How the EPR spectrum of a spin pair responds to the Dzyaloshinskii–Moriya term

1. The question and the model

Two electrons sit on neighbouring defect sites in a semiconductor, one on each site. In continuous-wave electron paramagnetic resonance (EPR) the pair is placed in a static magnetic field and absorbs microwaves when the photon energy matches a gap between its levels. Let spin–orbit coupling add a Dzyaloshinskii–Moriya (DM) term to the exchange between the spins. Which way do the lines move, by how much, and what happens to their strengths when we change a coupling, the field direction or the temperature? We first solve the pair and then answer for seven changes.

With spin-1/2 operators S₁ and S₂ in units of ħ, the Hamiltonian is

H = J S₁·S₂ + d·(S₁ × S₂) + Γ S₁z S₂z + b·(S₁ + S₂).   (1)

J is the isotropic, or Heisenberg, exchange. We take J > 0, which favours antiparallel spins, unless stated otherwise. The second term is the DM term. It changes sign when the spins are swapped, so an inversion centre between the sites would force it to vanish; our pair has no such centre. The z axis lies along the vector d, and from here on d means its z component. Γ is a symmetric anisotropic exchange with the same axis. The Zeeman energy is b = g μB B, where B is the static field and μB the Bohr magneton.

Both electrons have the same scalar g. The model contains no nuclear spins, no dipolar coupling and no coupling to other pairs. Its lines are taken to be resolved, and the microwaves weak enough to leave the populations thermal. Energies are quoted as frequencies, that is, divided by Planck's constant.

2. Levels and zero-field splitting

Start with the field along z. Write the states as ↑↑, ↑↓, ↓↑ and ↓↓, with spin 1 first. For d = 0 the eigenstates are the singlet S = (↑↓ − ↓↑)/√2 and the three triplet states T₊ = ↑↑, T₀ = (↑↓ + ↓↑)/√2 and T₋ = ↓↓.

The DM term is d(S₁x S₂y − S₁y S₂x). It conserves the z component of the total spin and gives zero when it acts on ↑↑ or ↓↓. T₊ and T₋ therefore remain eigenstates, and the nonzero matrix elements of H are

E(T±) = (J + Γ)/4 ± b,
⟨↑↓|H|↑↓⟩ = ⟨↓↑|H|↓↑⟩ = −(J + Γ)/4,
⟨↑↓|H|↓↑⟩ = (J + i d)/2,   (2)

together with the complex conjugate of the last. J and d are the real and imaginary parts of one coupling, so we write them as a magnitude and a phase:

J + i d = R exp(iθ),   R = √(J² + d²),   θ = arctan(d/J).   (3)

The 2 × 2 block has the eigenvectors [exp(iθ/2) ↑↓ ± exp(−iθ/2) ↓↑]/√2. In terms of S and T₀, these states and their energies are

T₀′ = cos(θ/2) T₀ + i sin(θ/2) S,   E(T₀′) = −(J + Γ)/4 + R/2,
S′ = cos(θ/2) S + i sin(θ/2) T₀,   E(S′) = −(J + Γ)/4 − R/2.   (4)

The DM term thus mixes the singlet with T₀, the middle triplet state for quantisation along d.

Define the zero-field splitting D as the energy of T± at b = 0 minus the energy of T₀′. Equations (2) and (4) give

D = (J + Γ − R)/2.   (5)

For the DM term alone, with Γ = 0,

D = [J − √(J² + d²)]/2 = −d²/[2(J + R)] ≈ −d²/(4J),   (6)

where the last form is the leading order for |d| ≪ J.

Equation (6) can be read as level repulsion. S and T₀ lie J apart and are joined by a matrix element of magnitude |d|/2. In second-order perturbation theory each moves away from the other by (d/2)²/J. T₀ is the upper state, so it rises above T±, and D is negative.

3. Line positions and strengths

Let the microwave field point along x. It acts through Sx = S₁x + S₂x, and by Fermi's golden rule the strength of a line is the squared matrix element of Sx between its two states. We need ⟨T±|Sx|T₀⟩ = 1/√2 and ⟨T±|Sx|S⟩ = 0. A pure singlet does not absorb, but S′ does through its T₀ part. For |D| < b < R + D there are four lines:

T₋ → T₀′ at b − D, strength ½ cos²(θ/2),
T₀′ → T₊ at b + D, strength ½ cos²(θ/2),
S′ → T₋ at R + D − b, strength ½ sin²(θ/2),
S′ → T₊ at R + D + b, strength ½ sin²(θ/2).   (7)

The first two form the triplet doublet. Define its signed splitting δ as the frequency of the upper step of the triplet ladder minus that of the lower step. Here δ = 2D. In a field sweep at fixed microwave frequency the two lines are 2|D|/(g μB) apart.

The last two are the singlet–triplet lines, centred on R + D. Their strength relative to a triplet line is

η = tan²(θ/2) = (R − J)/(R + J) = d²/(J + R)² ≈ (d/2J)².   (8)

D is an energy and contains Γ, whereas η is a pure number fixed by d/J. This difference governs the responses below.

4. The symmetric partner and the size of d

A hopping model shows how J, d and Γ are related. Give each site one orbital, and let double occupation of a site cost an energy U. Let the hopping amplitude from site 2 to site 1 be τ = t₀ + i t₁ for spin up and, as time-reversal symmetry requires, its conjugate τ* for spin down. Both t₀ and t₁ are real, and t₁ is the spin–orbit part, with |t₁| < |t₀|.

Parallel spins cannot hop, by the Pauli principle, and stay at zero energy. The state ↑↓ reaches each of the two doubly occupied states with amplitude τ*. The state ↓↑ reaches each with amplitude −τ, the minus sign coming from the ordering of the fermions. For |τ| ≪ U, second-order perturbation theory gives both antiparallel states the diagonal energy −2|τ|²/U and joins them by the element 2τ²/U. This coupling through virtual hops is superexchange. Comparison with (2), up to a common energy shift, gives

J + i d = 4τ²/U,   J + Γ = 4|τ|²/U.   (9)

The magnitude of the first expression equals the second, so J + Γ = R. In this hopping model the DM term comes with a symmetric partner Γ = Γ₀, where

Γ₀ = R − J ≈ d²/(2J).   (10)

Inserting Γ₀ into (5) gives D = 0.

The reason for the cancellation appears when spin 2 is described in axes turned about z by θ:

S₂x′ = cos θ S₂x + sin θ S₂y,
S₂y′ = cos θ S₂y − sin θ S₂x,
S₂z′ = S₂z.

With J = R cos θ, d = R sin θ and J + Γ₀ = R, the three exchange terms add up to

J S₁·S₂ + d(S₁x S₂y − S₁y S₂x) + Γ₀ S₁z S₂z = R S₁·S₂′.   (11)

This is a Heisenberg coupling between spin 1 and the rotated spin 2. Its spectrum is a singlet and a threefold degenerate triplet, a distance R apart.

For the size of d we use Moriya's estimate. Its premise is a spin–orbit energy λ small compared with the gap Δ to the next orbital of a site. Both t₁/t₀ and the relative shift Δg/g of g from the free-electron value are then of first order in λ/Δ. Since (9) gives d/J ≈ 2t₁/t₀,

|d| ~ (|Δg|/g) J.   (12)

This sets an order of magnitude and fixes no numerical factor.

5. The reference pair

Our reference pair has the assumed parameters J = 50 GHz, d = 2.5 GHz, g = 1.9 and Γ = 0. All numbers below belong to this model. The ratio d/J = 0.050 is chosen close to |Δg|/g = 0.054, in line with (12). Setting Γ = 0 isolates the DM term; Change 5 restores the partner.

The field is B = 0.35 T along z, so b = 9.308 GHz. Equations (3), (6) and (8) give

R = 50.062 GHz,   D = −31.23 MHz,   η = 6.24 × 10⁻⁴.

The triplet lines lie at 9.276 and 9.339 GHz, with δ = −62.5 MHz. In a field sweep they are 2.35 mT apart. The singlet–triplet lines lie at 40.72 and 59.34 GHz. Each change below starts from this pair.

6. Seven changes

Change 1. Double d at fixed J.

Reasoning. The matrix element between S and T₀ doubles while their unperturbed distance stays the same. The repulsion and the admixed probability both go as its square. D should stay negative and grow about fourfold in size, and so should η. The sum J + R in the denominators of (6) and (8) also grows a little, so both factors should fall just short of 4.

Calculation. D becomes −124.7 MHz, a factor of 3.993. The ratio η becomes 0.00249, a factor of 3.985. The doublet in a field sweep widens to 9.38 mT.

Change 2. Double J at fixed d.

Reasoning. The same matrix element now acts across twice the distance. The level shift contains the distance once in its denominator, and the admixed probability contains it twice. D should shrink to about 1/2 of its value and η to about 1/4. The singlet–triplet lines should move up, with their centre at about twice its former frequency.

Calculation. D becomes −15.62 MHz, a factor of 0.5002, and η becomes 1.56 × 10⁻⁴, a factor of 0.2502. The centre moves from 50.03 to 100.0 GHz. Stronger isotropic exchange weakens both signatures of a given DM term.

Change 3. Double the overall coupling.

Reasoning. Suppose that a lower barrier between the sites doubles J and d together, as (12) suggests at fixed Δg/g. In (9) this corresponds to multiplying τ by √2. The magnitude R doubles and the phase θ stays the same. The states (4) do not change, so η keeps its value, while D doubles with the energy scale.

Calculation. D becomes −62.46 MHz and η remains 6.24 × 10⁻⁴. Changes 2 and 3 both double J, yet they move the doublet splitting in opposite directions. A prediction for a change of exchange must therefore state whether d or d/J is held fixed.

Change 4. Reverse the sign of d or of J.

Reasoning. Reversing d turns θ into −θ. D and η are even in θ, so nothing in (7) changes. Reversing J puts the singlet above the triplet. It now pushes T₀ down, so D should become positive with the same size. The admixed probability depends on the square of the distance and should stay the same.

Calculation. For J < 0, equations (3) to (5) and (8) hold with R = −√(J² + d²), which keeps T₀′ the mainly triplet state. Then D = +31.23 MHz and η = 6.24 × 10⁻⁴. For Γ = 0 the sign of D is opposite to that of J, whichever way d points.

Change 5. Switch on the symmetric partner.

Reasoning. The term Γ S₁z S₂z raises the parallel states by Γ/4 and lowers both antiparallel states by Γ/4. D therefore rises by Γ/2. The DM term lowered D by about d²/(4J), so a positive Γ of about d²/(2J) should close the doublet. Within the block of ↑↓ and ↓↑ the new term is a constant, so it cannot alter the mixing. The singlet–triplet lines should move up by Γ/2 and keep their strength.

Calculation. Equation (10) gives Γ₀ = 62.46 MHz. At Γ = Γ₀/2 the splitting parameter is D = −15.62 MHz. At Γ = Γ₀ it is zero, and the doublet merges into one line at 9.308 GHz. The singlet–triplet lines have then risen by 31.2 MHz, and η is still 6.24 × 10⁻⁴. Using the leading form d²/(2J) = 62.50 MHz in place of Γ₀ leaves D = 0.020 MHz, which matches the next term of the expansion of (5), d⁴/(16J³).

Equation (11) explains why the singlet–triplet lines survive. Turning the axes of spin 2 about z makes the exchange isotropic and leaves a field along z as it was. The microwave field along x, however, points in different directions in the axes of the two spins. It no longer couples to their total spin alone, and it can drive transitions out of the singlet.

Change 6. Turn the static field from z to x.

Reasoning. Use the combinations X = (T₊ − T₋)/√2 and Y = (T₊ + T₋)/√2, and measure energies from the zero-field level of T₀′. At zero field X and Y lie at D, and S′ lies at −R. The Zeeman term is now b Sx. It gives zero on X, which remains an eigenstate at D. It joins Y to T₀′ with magnitude b cos(θ/2), and Y to S′ with magnitude b |sin(θ/2)|. We put the microwave field along z, where it links X to Y and drives both triplet lines.

For |D| ≪ b the outer triplet states are close to (Y ± T₀′)/√2. Each carries the zero-field energy D/2, and their opposite Zeeman energies cancel in δ. This contributes D/2 + D/2 − 2D = −D to δ, so the doublet of the reference pair should reverse its order and shrink to about half its width.

In addition, S′ pushes the two outer states up by b² sin²(θ/2)/[2(R ± b)], provided that b |sin(θ/2)| ≪ R − b. Adding both shifts and using R sin²(θ/2) = (R − J)/2 = Γ₀/2 gives

δ ≈ −D + (Γ₀/2) b²/(R² − b²).   (13)

Here Γ₀ stands for R − J, whatever the actual Γ. The second term is positive for b < R. The pair of Change 5, with D = 0, should therefore show a doublet again, and its splitting should grow more than fourfold when the field is doubled.

Calculation. The eigenvalues E in the space of S′, T₀′ and Y obey

(E + R)[E(E − D) − b² cos²(θ/2)] − E b² sin²(θ/2) = 0,

which simplifies to

(E + R)(E² − D E − b²) + b² Γ₀/2 = 0.   (14)

With E₊ and E₋ the roots near +b and −b, the splitting is δ = E₊ + E₋ − 2D. For the reference pair δ goes from −62.5 MHz to +32.3 MHz, and (13) predicts 32.3 MHz. For the pair with Γ = Γ₀ it goes from zero to 1.12 MHz, and (13) predicts 1.12 MHz. Doubling the field raises this to 5.01 MHz, a factor of 4.48. A doublet in a field perpendicular to d is thus no proof of a zero-field splitting.

Change 7. Cool the pair from 4 K to 0.3 K.

Reasoning. Return to the field along z. Define the weight of a line as its strength times the population difference of its two levels, and let ρ be the weight of S′ → T₊ divided by that of T₀′ → T₊. Cooling moves population from the triplet into S′, so ρ should rise. At temperature T the two starting levels have the Boltzmann ratio exp(R/kT), where k is Boltzmann's constant. This ratio makes up for the small strength η at

T* = R/[k ln(1/η)] = 0.326 K.

The larger gap of the singlet–triplet line also increases its population difference, so the weights should cross somewhat above T*. At the final temperature the singlet–triplet line should have the larger weight.

Calculation. Boltzmann populations for the levels in (7) give

ρ = η exp(R/kT) × [1 − exp(−(R + D + b)/kT)] / [1 − exp(−(D + b)/kT)].   (15)

The ratio rises from 0.00550 at 4 K to 2.43 at 0.3 K, and it passes through 1 at 0.340 K. The positions and strengths in (7) do not depend on temperature.

7. Reading the couplings from the spectrum

For the field along d, the changes of coupling give:

Case | D (MHz) | η
Reference | −31.2 | 6.24 × 10⁻⁴
d doubled | −125 | 0.00249
J doubled | −15.6 | 1.56 × 10⁻⁴
J and d doubled | −62.5 | 6.24 × 10⁻⁴
J reversed | +31.2 | 6.24 × 10⁻⁴
Γ = Γ₀ | 0 | 6.24 × 10⁻⁴

For Γ = Γ₀, equations (5) and (10) give D = 0 whatever the value of d, so D by itself does not determine d. If (6) were applied to the pair with Γ = Γ₀/2, it would return |d| ≈ √(−4JD) = 1.77 GHz, too small by a factor close to 1/√2. For Γ = Γ₀ it would return zero.

The curve for Γ = Γ₀ stays flat at zero in the plot of D against |d|, where J = 50 GHz is fixed and Γ₀ follows d according to (10). The curves for Γ = 0 and Γ = Γ₀/2 fall almost quadratically, the second half as far as the first. The horizontal line at D = −15.6 MHz meets them at |d| = 1.77 and 2.5 GHz respectively, so two different DM couplings give the same doublet splitting.

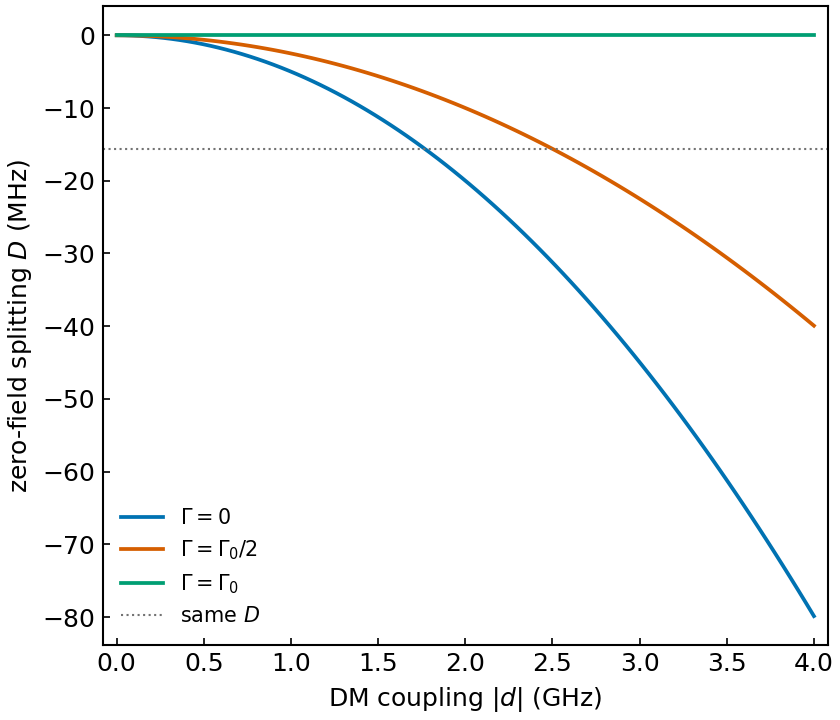

The four assigned lines of (7) remove this ambiguity. The signed doublet splitting gives D, the centre of the singlet–triplet lines then gives R, and the weights, corrected for populations by (15), give η. For J > 0, solving (3), (5) and (8) for the couplings yields

J = R(1 − η)/(1 + η),   |d| = 2R√η/(1 + η),   Γ = 2D + R − J.

The singlet–triplet strength thus measures the ratio |d|/J, and the zero-field splitting D = (Γ − Γ₀)/2 measures how far the exchange departs from a rotated Heisenberg coupling.